Protons into a thin silicon layer, model calculation finished. The quantity I'm after is the half-damage energy: struck atoms with more recoil energy than this start half of all the displacements. For a recoil spectrum $T^{-2}$ (Coulomb scattering) and damage proportional to $T$, it is $T_*=\sqrt{T_dT_m}$, with $T_d=20$ eV the rough threshold for displacing an atom and $T_m$ the largest possible recoil energy. Panel (b) shows what corrections do to that.

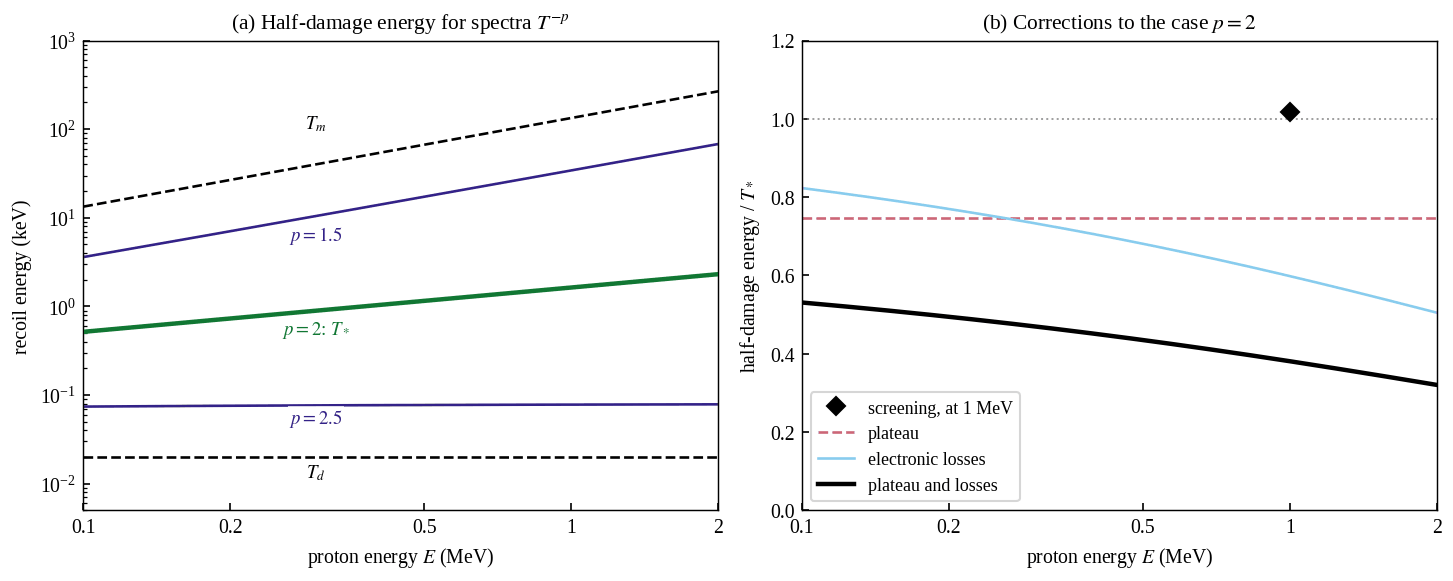

Something in (b) doesn't multiply. At 1 MeV the light blue curve (recoils losing energy to electrons) reads 0.60. The dashed line (the plateau: a recoil just above threshold still displaces one whole atom, where the proportional law gives it only 0.4) reads 0.75. Independent factors would give $0.60\times0.75=0.45$. The thick black curve, with both included, runs clearly below that. Same at 2 MeV: the product is 0.38, and black is lower again.

Idea: the losses make the plateau matter more. Test it by counting damage along $\ln T$, because for $T^{-2}$ the proportional law puts equal damage into equal steps of $\ln T$. Call that 1 per unit of $\ln T$.

**Plateau alone.** It lasts from $T_d$ to $2.5\,T_d$ and holds $(1-0.4)/0.4=1.50$ units of damage, where the proportional law had $\ln 2.5=0.92$. Excess: 0.58, all at the bottom of the range. The half-damage point must slide down far enough to gather half of it, 0.29:

$$e^{-0.29}=0.75$$

That's the dashed line. It also explains why the line is flat: $T_m$, the only thing that changes with proton energy, never entered.

**Plateau with losses.** Let $w$ be the fraction of a recoil's energy left for displacing atoms. The model gives $w\approx0.87$ at a few tens of eV and $0.79$ between 0.6 and 1 keV. Two things change:

- The plateau still gives one atom per recoil, but the law it replaces has shrunk. It now lasts until $T/T_d=1/(0.4\times0.87)=2.87$ and holds $(1-1/2.87)/0.4=1.63$ units, against $0.87\ln2.87=0.92$. Excess: 0.71.
- Around the half-damage point each unit of $\ln T$ now holds only 0.79 units of damage, so the point has to slide further to collect its half: $0.71/(2\times0.79)=0.45$.

So the plateau's factor is $e^{-0.45}=0.64$ instead of 0.75, and the total is

$$0.60\times0.64=0.38$$

Put a pencil dot there at 1 MeV: it lands on the black curve. The idea holds.

Now the scale, from large to small.

**Shape of the spectrum: a factor of about 20.** In (a), go up the 1 MeV line from green to $p=1.5$, then down from green to $p=2.5$. Those two are trial spectra, not what Coulomb scattering gives, but half a unit in the exponent outweighs everything in (b).

**Plateau and losses: tens of per cent each, more than a factor of 2 together over most of the range.** Which one leads depends on the proton energy. They tie where light blue crosses the dashed line, near 0.26 MeV. Below that the plateau is the larger correction; above it the losses are, because faster protons extend the spectrum to harder recoils, which waste a larger share on electrons.

**Screening of the nuclear charge: about 2%, upward.** That's the lone diamond, calculated at 1 MeV only. There I can drop it.

One choice inside the model counts for more than the diamond. I required the full recoil energy to exceed 20 eV. Requiring it of the energy left after electronic losses puts the combined ratio at 1 MeV near 0.48. So I'll quote the half-damage energy there as "0.4 to 0.5 of $T_*$", and leave the second decimal alone.